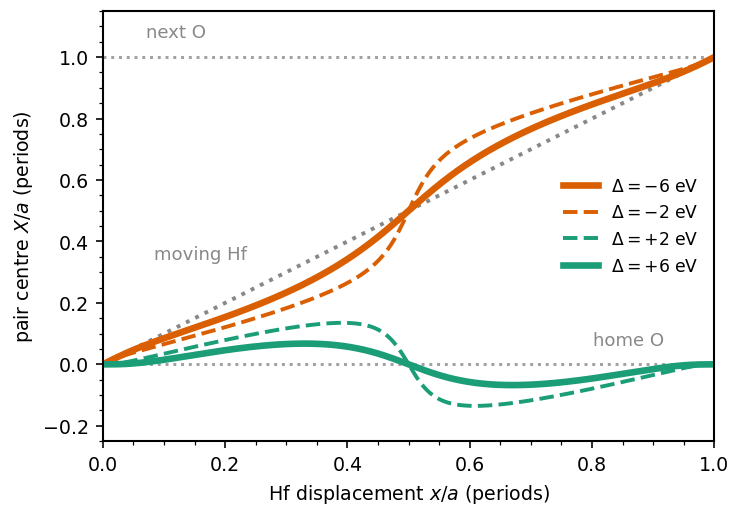

1. **Start at the right-hand edge.** The curves show the centre $X$ of one electron pair in a model chain of alternating oxygen and hafnium, with period $a$. The Hf sublattice is pushed through one full period while O stays fixed. It passes straight through the O positions, so this is a thought experiment for counting charge, not a path that atoms in hafnia take. At the end the chain is identical to the one at the start, so $X$ can have changed only by a whole number of periods.

2. **Sort the endings by colour.** The setting $\Delta$ is the energy of the Hf orbital minus that of the O orbital, before they couple. Its sign decides which atom the pair accompanies. With six such pairs per Hf, treated as identical, and a Hf core of charge $+4$, the charge carried per period is
$$Q=4-12\,\frac{\delta X}{a},$$
in units of the elementary charge, where $\delta X$ is the net rise of a curve from left edge to right. Teal gives $+4$, the oxidation state of Hf in HfO₂. Orange gives $-8$: Hf takes all twelve electrons with it, an artificial case with the levels in reverse order.

3. **Compare solid with dashed within one colour.** The routes differ, but the endings do not. A smaller $|\Delta|$ at the same coupling mixes the orbitals more strongly and so reshapes the route. But the gap between filled and empty levels never falls below $|\Delta|$. While it stays open, $\delta X$ can only vary continuously, and a whole number that varies continuously cannot vary at all. To get from teal to orange, $\Delta$ must pass through zero, where the gap closes at half a period and the count loses its meaning.

4. **See which side of its dotted guide each curve takes.** Teal lies above "home O" in the first half and below it in the second. The pair leans towards the nearer Hf, which is first the one leaving on the right, then the one arriving from the left. Orange does the same with the roles exchanged: a pair based on Hf leans back towards the O behind it, then forward to the next. At half a period the two neighbours balance, and every curve meets its guide.

5. **Look for the steepest stretch, because it sets the step size.** The calculation, a Berry phase, returns $X$ only up to whole periods. The two ends alone therefore cannot distinguish orange from teal; the centre has to be followed along the way. A simple rule is to choose, at each step, the value nearest the previous one. Try it on the dashed orange curve with a single step from $x/a=0.4$ to $0.6$. The true rise is about 0.47, while the competing choice is a fall of 0.53. The rule succeeds, barely. Bringing $\Delta$ closer to zero steepens the middle further, and the same step would then fail.

6. **Finally, turn slopes into charge.** The solid teal curve falls by about 0.14 between its crest and its trough, while Hf advances 0.34 of a period. In units of charge times period, that stretch transports
$$4\times0.34+12\times0.14\approx3.0,$$
and the two outer stretches together transport
$$4\times0.66-12\times0.14\approx1.0.$$
Per unit of distance, Hf acts like a charge of about $+9$ in the middle and $+1.5$ outside it, yet the total is 4. Repeat the sum with the crest and trough of the dashed teal curve: the central stretch, little more than a fifth of the path, now delivers practically the whole 4 by itself. The size of $\Delta$ controls *where* along the path the charge is carried; its sign controls *how much* arrives.